\section*{Hartree and exact-exchange stress for a general kernel}

\subsection*{1. Premises and conventions}

The stress of a crystal is the first-order change of its energy per cell under a homogeneous strain, divided by the cell volume. Its Hartree and exact-exchange (Fock) parts follow from one differentiation, because both energies are sums of squared Fourier components of a density, weighted by an interaction kernel. At each question marked \textbf{Predict}, write down an answer before reading on.

We use Hartree atomic units, $\hbar=m_e=e^2/4\pi\epsilon_0=1$. The cell has primitive vectors $\mathbf A_i$ and volume $\Omega$. The reciprocal vectors $\mathbf B_j$ obey $\mathbf A_i\cdot\mathbf B_j=2\pi\delta_{ij}$, and $\mathbf G=\sum_j m_j\mathbf B_j$ with integers $m_j$. The indices $a,b$ are Cartesian. The results hold under five premises.

\begin{enumerate}
\item The orbitals are periodic over a supercell of $N$ cells, with volume $V=N\Omega$. Their Bloch vectors $\mathbf k$ form a mesh of $N$ points, no two of which differ by a $\mathbf G$.
\item Each orbital has a definite spin and a fixed occupation $0\le f\le1$. It is expanded in a finite set of plane waves, specified by triples $(m_1,m_2,m_3)$ that are the same at every strain.
\item A symmetric strain $\varepsilon$ maps $\mathbf r$ to $(1+\varepsilon)\mathbf r$. The nuclei keep their fractional coordinates.
\item The kernel, which is the Fourier transform of the interaction, is a real function $v(s)$ of $s=q^2$, differentiable for $s>0$, with $v'=dv/ds$. It contains no parameter that changes with strain. The value $v(0)$ is a finite constant specified with the kernel.
\item The total energy is stationary with respect to the plane-wave coefficients, subject to orthonormality, and the stationary solution varies differentiably with strain.
\end{enumerate}

The stress is the symmetric tensor defined by
\begin{equation}
E(\varepsilon)=E(0)+\Omega\sum_{ab}\sigma_{ab}\varepsilon_{ab}+O(\varepsilon^2),
\qquad
\sigma_{ab}=\frac1\Omega\frac{\partial E}{\partial\varepsilon_{ab}},
\label{eq:def}
\end{equation}
where $E$ is an energy per cell. Here and below, $\partial/\partial\varepsilon_{ab}$ means the symmetric coefficient of $\varepsilon_{ab}$ in the expansion about zero strain. A shear $\varepsilon_{xy}=\varepsilon_{yx}=t$ thus changes the energy by $2\Omega\sigma_{xy}t$ to first order. The pressure is $P=-\mathrm{tr}\,\sigma/3$, so an energy that falls on expansion gives a positive pressure.

\subsection*{2. How strain moves volumes and wave vectors}

The strained primitive vectors are $(1+\varepsilon)\mathbf A_i$, so their triple product, the volume, is multiplied by $\det(1+\varepsilon)$. Any term of this determinant that contains an off-diagonal element contains at least two. The first order therefore comes from the product of the diagonal elements, which gives $1+\mathrm{tr}\,\varepsilon$. Hence
\begin{equation}
\frac{\partial\Omega}{\partial\varepsilon_{ab}}=\Omega\,\delta_{ab}.
\label{eq:vol}
\end{equation}

\paragraph{Predict.} The crystal is stretched along $x$. Does the component $q_x$ of a wave vector grow or shrink? Use your answer to fix the sign of $\partial q^2/\partial\varepsilon_{xx}$.

\paragraph{Answer.} It shrinks. To preserve $\mathbf A_i\cdot\mathbf B_j=2\pi\delta_{ij}$, the reciprocal vectors must be multiplied by the inverse transpose of $1+\varepsilon$, which for symmetric strain is $(1+\varepsilon)^{-1}$. Each $\mathbf G$ is a fixed integer combination of the $\mathbf B_j$, and by premise 1 each $\mathbf k$ is a fixed rational combination. All these vectors, and their sums and differences, transform alike:
\begin{equation}
\mathbf q(\varepsilon)=(1+\varepsilon)^{-1}\mathbf q
=\mathbf q-\varepsilon\mathbf q+O(\varepsilon^2).
\label{eq:q}
\end{equation}
Squaring gives $q^2-2\sum_{ab}q_a\varepsilon_{ab}q_b$ to first order, so
\begin{equation}
\frac{\partial q^2}{\partial\varepsilon_{ab}}=-2q_aq_b.
\label{eq:q2}
\end{equation}
Equation~\eqref{eq:q} also shows that the zero vector stays zero and that a nonzero vector stays nonzero. A term with $\mathbf q=0$ can therefore be treated separately throughout the differentiation.

\subsection*{3. What stays fixed}

Let $\mu$ label band, Bloch vector $\mathbf k$ and spin together, and let $\nu$ be a second such label with Bloch vector $\mathbf k'$. The orbitals are
\begin{equation}
\psi_\mu(\mathbf r)=\frac{e^{i\mathbf k\cdot\mathbf r}}{\sqrt N}\,u_\mu(\mathbf r),
\qquad
u_\mu(\mathbf r)=\frac1{\sqrt\Omega}\sum_{\mathbf G}c_\mu(\mathbf G)\,e^{i\mathbf G\cdot\mathbf r},
\label{eq:orb}
\end{equation}
with $\psi_\mu$ normalized over the supercell and $u_\mu$ over one cell. Orbitals of different $\mathbf k$ or spin are orthogonal by construction. For equal $\mathbf k$ and spin, orthonormality requires
\begin{equation}
\sum_{\mathbf G}c_\nu^*(\mathbf G)\,c_\mu(\mathbf G)=\delta_{\mu\nu}.
\label{eq:norm}
\end{equation}

\paragraph{Predict.} The coefficients of the stationary solution change with strain. Must their derivatives be found before the stress can be computed?

\paragraph{Answer.} No. Form a Lagrangian by subtracting from the total energy the constraints~\eqref{eq:norm}, each with a multiplier. At the solution it equals the total energy, and by premise 5 its derivatives with respect to the coefficients and the multipliers vanish. The chain rule then leaves its explicit strain derivative. The constraints contain no strain, so
\begin{equation}
\frac{dE_{\rm tot}}{d\varepsilon_{ab}}
=\left.\frac{\partial E_{\rm tot}}{\partial\varepsilon_{ab}}\right|_c .
\label{eq:hf}
\end{equation}
This is the Hellmann--Feynman theorem for strain. We define the Hartree stress $\sigma^H$ and the exchange stress $\sigma^X$ as the contributions of the corresponding energies to the right side, that is, as derivatives at fixed coefficients. The terms from the changing coefficients cancel in the sum over all parts of the energy, so they are left out of each part.

Next introduce the Fourier components of the pair density of two orbitals of equal spin,
\begin{equation}
\rho_{\mu\nu}(\mathbf G)=\frac1\Omega\int_\Omega u_\nu^*(\mathbf r)\,u_\mu(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r.
\label{eq:rho}
\end{equation}

\paragraph{Predict.} At fixed coefficients, which is independent of strain: $\rho_{\mu\nu}$, $\sqrt\Omega\,\rho_{\mu\nu}$ or $\Omega\rho_{\mu\nu}$?

\paragraph{Answer.} Insert Eq.~\eqref{eq:orb}. The cell integral of a plane wave is $\Omega$ if its reciprocal lattice vector is zero, and vanishes otherwise. This $\Omega$ cancels the two normalization factors, leaving
\begin{equation}
\Omega\rho_{\mu\nu}(\mathbf G)=\sum_{\mathbf G'}c_\nu^*(\mathbf G')\,c_\mu(\mathbf G'+\mathbf G).
\label{eq:inv}
\end{equation}
The right side involves the coefficients and their integer labels and nothing else, so $\Omega\rho_{\mu\nu}$ is invariant. The electron density $n=\sum_\mu f_\mu|\psi_\mu|^2$ has the expansion
\begin{equation}
n(\mathbf r)=\sum_{\mathbf G}n(\mathbf G)\,e^{i\mathbf G\cdot\mathbf r},
\qquad
n(\mathbf G)=\frac1N\sum_\mu f_\mu\,\rho_{\mu\mu}(\mathbf G),
\label{eq:n}
\end{equation}
so $\Omega n(\mathbf G)$ is invariant too. At $\mathbf G=0$ this says that a cell keeps its number of electrons. At other $\mathbf G$ it says that the pattern of the density is carried along with the cell.

\subsection*{4. Two energies with one form}

The periodic interaction belonging to the kernel is
\begin{equation}
w(\mathbf r)=\frac1V\sum_{\mathbf q}v(q^2)\,e^{i\mathbf q\cdot\mathbf r},
\end{equation}
where $\mathbf q$ runs over the reciprocal lattice of the supercell. Take any function $p(\mathbf r)=\sum_{\mathbf q}p_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$ with finitely many components, and define
\begin{equation}
J[p]=\int_V\!\int_V p^*(\mathbf r)\,w(\mathbf r-\mathbf r')\,p(\mathbf r')\,d^3r\,d^3r'
=V\sum_{\mathbf q}|p_{\mathbf q}|^2\,v(q^2).
\label{eq:J}
\end{equation}
The second equality holds because, for each term of $w$, the integral over $\mathbf r'$ gives $Vp_{\mathbf q}$ and the integral over $\mathbf r$ gives $Vp_{\mathbf q}^*$. One factor $V$ cancels against the $1/V$ in $w$.

The Hartree energy per cell is $J[n]/2N$, where the half corrects for counting each pair twice. With $V=N\Omega$ it becomes
\begin{equation}
E_H=\frac\Omega2\sum_{\mathbf G}|n(\mathbf G)|^2\,v(G^2).
\label{eq:EH}
\end{equation}
The Fock exchange energy per cell is defined by
\begin{equation}
E_X=-\frac1{2N}{\sum_{\mu\nu}}'f_\mu f_\nu\,J[\psi_\nu^*\psi_\mu],
\end{equation}
where the prime restricts the sum to pairs of equal spin.

\paragraph{Predict.} Which wave vectors occur in the product $\psi_\nu^*\psi_\mu$, and what power of $N$ will stand in front of the exchange sum?

\paragraph{Answer.} The Bloch phases leave a factor $e^{i(\mathbf k-\mathbf k')\cdot\mathbf r}$, and the periodic part supplies a $\mathbf G$:
\begin{equation}
\psi_\nu^*\psi_\mu=\frac1N\sum_{\mathbf G}\rho_{\mu\nu}(\mathbf G)\,e^{i\mathbf q\cdot\mathbf r},
\qquad \mathbf q=\mathbf k-\mathbf k'+\mathbf G.
\label{eq:pair}
\end{equation}
Equation~\eqref{eq:J} contributes $V/N^2=\Omega/N$, and taking the energy per cell contributes another $1/N$. Thus
\begin{equation}
E_X=-\frac\Omega{2N^2}{\sum_{\mu\nu}}'f_\mu f_\nu\sum_{\mathbf G}|\rho_{\mu\nu}(\mathbf G)|^2\,v(q^2).
\label{eq:EX}
\end{equation}
Both energies are now finite sums of terms $C\,\Omega|\rho|^2v(q^2)$. The weight $C$ is $1/2$ for Hartree and $-f_\mu f_\nu/2N^2$ for exchange. In both cases $C$ and $\Omega\rho$ are independent of strain, so a single derivative serves for both.

\subsection*{5. The derivative for a general kernel}

\paragraph{Predict.} Each term shows a prefactor $\Omega$. Does the volume dependence contribute $+\delta_{ab}v$ or $-\delta_{ab}v$ to the stress?

\paragraph{Answer.} It contributes $-\delta_{ab}v$, because $|\rho|^2$ falls as $\Omega^{-2}$. Collect the invariant factors first:
\begin{equation}
C\,\Omega|\rho|^2v(q^2)=C\,|\Omega\rho|^2\,\frac{v(q^2)}\Omega .
\end{equation}
The product rule, with Eq.~\eqref{eq:vol} for the denominator and Eq.~\eqref{eq:q2} for the argument of the kernel, gives
\begin{equation}
\frac\partial{\partial\varepsilon_{ab}}\frac{v(q^2)}\Omega
=-\frac v{\Omega^2}\,\Omega\,\delta_{ab}+\frac{v'}\Omega\,(-2q_aq_b)
=\frac{T_{ab}(\mathbf q)}\Omega,
\end{equation}
where
\begin{equation}
\boxed{T_{ab}(\mathbf q)=-\delta_{ab}\,v(q^2)-2q_aq_b\,v'(q^2).}
\label{eq:T}
\end{equation}
For $\mathbf q=0$ the argument of the kernel does not move, and $T_{ab}(0)=-\delta_{ab}v(0)$. The sums are finite, so we may differentiate term by term. The rule is therefore: \emph{to pass from $E$ to $\Omega\sigma_{ab}$, replace $v$ by $T_{ab}$ in every term.} Dividing by $\Omega$ as in Eq.~\eqref{eq:def},
\begin{equation}
\sigma^H_{ab}=\frac12\sum_{\mathbf G}|n(\mathbf G)|^2\,T_{ab}(\mathbf G),
\label{eq:sH}
\end{equation}
\begin{equation}
\sigma^X_{ab}=-\frac1{2N^2}{\sum_{\mu\nu}}'f_\mu f_\nu\sum_{\mathbf G}|\rho_{\mu\nu}(\mathbf G)|^2\,T_{ab}(\mathbf k-\mathbf k'+\mathbf G).
\label{eq:sX}
\end{equation}
The first part of $T_{ab}$ comes from the change of volume and is isotropic. The second comes from the change of the wave vectors and carries all the shear stress.

\paragraph{Predict.} Let $N=1$ and occupy a single orbital with $f=1$. With the same kernel in both energies, what is $\sigma^H+\sigma^X$?

\paragraph{Answer.} Zero. Equation~\eqref{eq:n} gives $n(\mathbf G)=\rho_{\mu\mu}(\mathbf G)$, and $\mathbf k=\mathbf k'$, so Eqs.~\eqref{eq:sH} and~\eqref{eq:sX} cancel term by term. Exchange removes the self-interaction of the orbital from the stress as it does from the energy.

\subsection*{6. The Coulomb kernel}

Take $v=4\pi/s$ for $s>0$, and adopt the convention $v(0)=0$. In the Hartree energy this removes the mean density, which amounts to adding a uniform neutralizing background. In the exchange energy it is part of our definition of the sum on a finite mesh. Since $v'=-4\pi/s^2$, Eq.~\eqref{eq:T} becomes
\begin{equation}
T_{ab}=\frac{4\pi}{q^2}\left(\frac{2q_aq_b}{q^2}-\delta_{ab}\right).
\label{eq:TC}
\end{equation}
The two stresses are then
\begin{equation}
\boxed{\sigma^H_{ab}=2\pi\sum_{\mathbf G\ne0}\frac{|n(\mathbf G)|^2}{G^2}\left(\frac{2G_aG_b}{G^2}-\delta_{ab}\right),}
\label{eq:HC}
\end{equation}
\begin{equation}
\sigma^X_{ab}=-\frac{2\pi}{N^2}{\sum_{\mu\nu}}'f_\mu f_\nu\sum_{\mathbf G:\,\mathbf q\ne0}\frac{|\rho_{\mu\nu}(\mathbf G)|^2}{q^2}\left(\frac{2q_aq_b}{q^2}-\delta_{ab}\right).
\label{eq:XC}
\end{equation}

\paragraph{Predict.} Consider one density wave with $\mathbf G$ along $z$. Does its Hartree energy rise or fall when the cell is stretched along $z$? What about a stretch along $x$?

\paragraph{Answer.} The bracket in Eq.~\eqref{eq:HC} is $+1$ for $zz$ and $-1$ for $xx$, so the energy rises in the first case and falls in the second. To see this directly, note that the energy is proportional to $1/(\Omega G^2)$. A stretch by $\lambda$ along $z$ multiplies $\Omega$ by $\lambda$ and $G^2$ by $\lambda^{-2}$, and so multiplies the energy by $\lambda$. A stretch along $x$ leaves $G^2$ unchanged and divides the energy by $\lambda$.

The trace of the bracket is $2-3=-1$ for every direction of $\mathbf q$. Hence $\mathrm{tr}\,T=-v$, and
\begin{equation}
P_H=\frac{E_H}{3\Omega},\qquad P_X=\frac{E_X}{3\Omega}.
\label{eq:virial}
\end{equation}
Uniform scaling gives the same result: multiplying all lengths by $\lambda$ multiplies $1/(\Omega q^2)$ by $1/\lambda$, so each energy varies as $\Omega^{-1/3}$ and $-dE/d\Omega=E/3\Omega$. Because $v\ge0$, Eqs.~\eqref{eq:EH} and~\eqref{eq:EX} imply $P_H\ge0$ and $P_X\le0$.

\subsection*{7. The screened exchange kernel}

Now take the interaction $\mathrm{erfc}(\omega r)/r$, with $\omega>0$ fixed as premise 4 requires. The angular integral of its Fourier transform leaves a sine transform, which we integrate by parts:
\begin{equation}
v=\frac{4\pi}q\int_0^\infty\mathrm{erfc}(\omega r)\sin qr\,dr
=\frac{4\pi}{q^2}\left[1-\frac{2\omega}{\sqrt\pi}\int_0^\infty e^{-\omega^2r^2}\cos qr\,dr\right].
\end{equation}
The Gaussian integral equals $(\sqrt\pi/2\omega)\,e^{-q^2/4\omega^2}$, so
\begin{equation}
v=\frac{4\pi}{q^2}\left(1-e^{-\eta}\right),\qquad \eta=\frac{q^2}{4\omega^2}.
\label{eq:vs}
\end{equation}

\paragraph{Predict.} Can the screened stress be obtained by multiplying each Coulomb term in Eq.~\eqref{eq:XC} by $1-e^{-\eta}$?

\paragraph{Answer.} No, because $\eta$ changes with strain through $q^2$. With $d\eta/ds=\eta/s$,
\begin{equation}
v'=-\frac{4\pi}{s^2}\left(1-e^{-\eta}\right)+\frac{4\pi}{s^2}\,\eta\,e^{-\eta}
=-\frac{4\pi}{s^2}\left[1-(1+\eta)e^{-\eta}\right].
\end{equation}
The tensor to insert in Eq.~\eqref{eq:sX} therefore has different factors in its two parts:
\begin{equation}
\boxed{T_{ab}=\frac{4\pi}{q^2}\left\{\frac{2q_aq_b}{q^2}\left[1-(1+\eta)e^{-\eta}\right]-\delta_{ab}\left(1-e^{-\eta}\right)\right\}.}
\label{eq:TS}
\end{equation}
For $\omega\to0$ at fixed $\mathbf q\ne0$, both factors tend to one and Eq.~\eqref{eq:TC} returns.

As $\eta$ grows at fixed $\mathbf q$ along $z$, the plotted components $T_{zz}$ and $T_{xx}$ of Eq.~\eqref{eq:TS}, in units of $4\pi/q^2$, approach their Coulomb values $+1$ and $-1$. Multiplying the Coulomb term by $1-e^{-\eta}$ reproduces $T_{xx}$ but overestimates $T_{zz}$, which in these units is $1-(1+2\eta)e^{-\eta}$. Below $\eta=1.26$ the true $T_{zz}$ is negative, so the shortcut gives even the wrong sign.

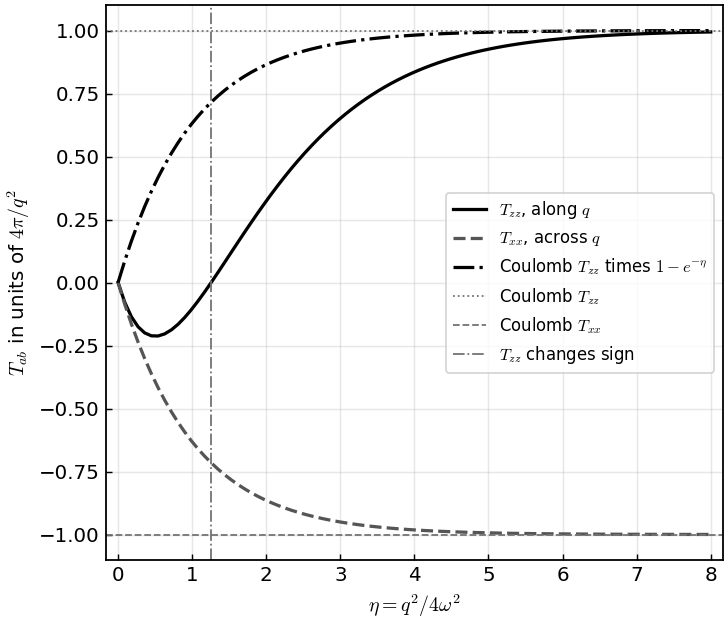

\paragraph{Predict.} Does the term with $\mathbf q=0$ contribute to the screened stress?

\paragraph{Answer.} It does. Expanding Eq.~\eqref{eq:vs} gives $v=\pi/\omega^2-\pi s/8\omega^4+O(s^2)$, so $v(0)=\pi/\omega^2$ and $T_{ab}(0)=-\pi\delta_{ab}/\omega^2$. By premise 1, $\mathbf q=0$ requires $\mathbf k=\mathbf k'$ and $\mathbf G=0$. Equations~\eqref{eq:norm} and~\eqref{eq:inv} then give $\Omega\rho_{\mu\nu}(0)=\delta_{\mu\nu}$, and the contribution to Eq.~\eqref{eq:sX} is isotropic:
\begin{equation}
\sigma^X_{ab}\big|_{\mathbf q=0}=\delta_{ab}\,\frac{\pi}{2N^2\Omega^2\omega^2}\sum_\mu f_\mu^2 .
\end{equation}

The pressure relation changes as well. The kernel~\eqref{eq:vs} is homogeneous of degree $-2$ in $q$ and $\omega$ together, so Euler's theorem gives $2sv'+\omega\,\partial v/\partial\omega=-2v$. It follows that
\begin{equation}
\mathrm{tr}\,T=-3v-2sv'=-v+\omega\frac{\partial v}{\partial\omega}
=-v-\frac{2\pi}{\omega^2}\,e^{-\eta}.
\end{equation}
Summing over all terms at fixed coefficients gives
\begin{equation}
P_X=\frac1{3\Omega}\left(E_X-\omega\frac{\partial E_X}{\partial\omega}\right).
\end{equation}
The extra term arises because the screening length $1/\omega$ stays fixed while the cell expands. Since $\mathrm{tr}\,T<0$ and the exchange weights are not positive, $P_X\le0$ holds for this kernel too.

\subsection*{8. Illustration: Hartree stress of a silicon model}

Model silicon as a diamond lattice with an assumed cubic lattice constant $L=5.4$~\AA. Represent its valence density by a spherical Gaussian at each bond centre, with an assumed charge of $Z=2$ electrons and an assumed standard deviation $d=0.6$~\AA\ along each axis. The numbers below belong to this model.

The primitive vectors are $(L/2)(0,1,1)$, $(L/2)(1,0,1)$ and $(L/2)(1,1,0)$, so $\Omega=L^3/4=39.37$~\AA$^3$. With atoms at $\pm(L/8)(1,1,1)$, the four bond centres of a cell lie at $0$, $\mathbf A_1/2$, $\mathbf A_2/2$ and $\mathbf A_3/2$. A normalized Gaussian has the transform $e^{-G^2d^2/2}$, and $\mathbf G\cdot\mathbf A_i/2=\pi m_i$. The invariant amplitudes are therefore
\begin{equation}
Q(\mathbf G)\equiv\Omega n(\mathbf G)=ZS\,e^{-G^2d^2/2},
\qquad S=1+(-1)^{m_1}+(-1)^{m_2}+(-1)^{m_3}.
\label{eq:Q}
\end{equation}

Write $\mathbf G=(2\pi/L)(h_1,h_2,h_3)$, so that $m_1=(h_2+h_3)/2$ and cyclically. The $h_i$ are either all odd or all even, and their sum equals that of the $m_i$. Odd triples thus have one or three odd $m_i$, and $|S|=2$. Even triples have $S=4$ if the $h_i$ are congruent modulo 4, and $S=0$ otherwise.

A shell consists of the vectors obtained from one triple by permutations and sign changes; $|Q|$ is constant on it. We keep the leading components, those with $0<h_1^2+h_2^2+h_3^2\le16$. The shells $(200)$ and $(220)$ have $S=0$, which leaves four. By Eq.~\eqref{eq:EH}, a shell of $g$ vectors has the energy
\begin{equation}
E_{\rm shell}=\frac{2\pi}\Omega\,\frac{g\,|Q|^2}{G^2}.
\end{equation}
To obtain electronvolts from lengths in \aa ngstr\"oms, multiply by $e^2/4\pi\epsilon_0=14.40$~eV\,\AA.

\paragraph{Predict.} For the single vector $(1,1,1)$, the bracket in Eq.~\eqref{eq:HC} is $-1/3$ on the diagonal and $2/3$ off it. This vector contributes $-2.85$~GPa to $\sigma^H_{xx}$ and $5.69$~GPa to $\sigma^H_{xy}$. What survives the sum over a shell?

\paragraph{Answer.} Sign changes cancel the off-diagonal elements, and permutations make the three diagonal elements equal. The sum of $G_aG_b/G^2$ over a shell has trace $g$, so it equals $g\,\delta_{ab}/3$. Each shell therefore contributes $-\delta_{ab}E_{\rm shell}/3\Omega$, in agreement with Eq.~\eqref{eq:virial}.

\begin{center}
\begin{tabular}{lrrrrr}
\hline
Shell & $g$ & $|S|$ & $|Q|$ & Energy (eV) & $\sigma^H_{zz}$ (GPa)\\
\hline
$(111)$ & 8 & 2 & 1.926 & 16.785 & $-22.771$\\
$(311)$ & 24 & 2 & 0.274 & 0.278 & $-0.377$\\
$(222)$ & 8 & 4 & 0.430 & 0.209 & $-0.283$\\
$(400)$ & 6 & 4 & 0.162 & 0.017 & $-0.023$\\
\hline
Sum & & & & 17.289 & $-23.455$\\
\hline
\end{tabular}
\end{center}

The $(111)$ shell supplies 97.1 per cent of the sum. Split as in Eq.~\eqref{eq:T}, the diagonal stress consists of a volume part $-E_H/\Omega=-70.36$~GPa and a wave-vector part $2E_H/3\Omega=46.91$~GPa.

\paragraph{Predict.} To check the stress by a finite difference, stretch the cell by $1+t$ along $z$. Should the Gaussian factor in Eq.~\eqref{eq:Q} be recomputed at the strained $\mathbf G$?

\paragraph{Answer.} No. By Eq.~\eqref{eq:inv}, the derivative we need holds each $Q$ fixed, so the clouds deform with the cell. In terms of the unstrained $\Omega$ and $\mathbf G$,
\begin{equation}
E_H(t)=\frac{2\pi}{\Omega(1+t)}\sum_{\mathbf G\ne0}\frac{|Q(\mathbf G)|^2}{G_x^2+G_y^2+G_z^2/(1+t)^2}.
\end{equation}
For $t=0.001$ the four shells give $E_H(t)=17.282909$~eV and $E_H(-t)=17.294435$~eV. The central difference is
\begin{equation}
\frac{E_H(t)-E_H(-t)}{2t\,\Omega}=-23.45\ \mathrm{GPa},
\end{equation}
in agreement with $\sigma^H_{zz}=-23.45$~GPa from Eq.~\eqref{eq:HC}. The Hartree energy of the model falls on expansion, and its contribution to the total stress of Eq.~\eqref{eq:hf} is an isotropic pressure $P_H=23.5$~GPa.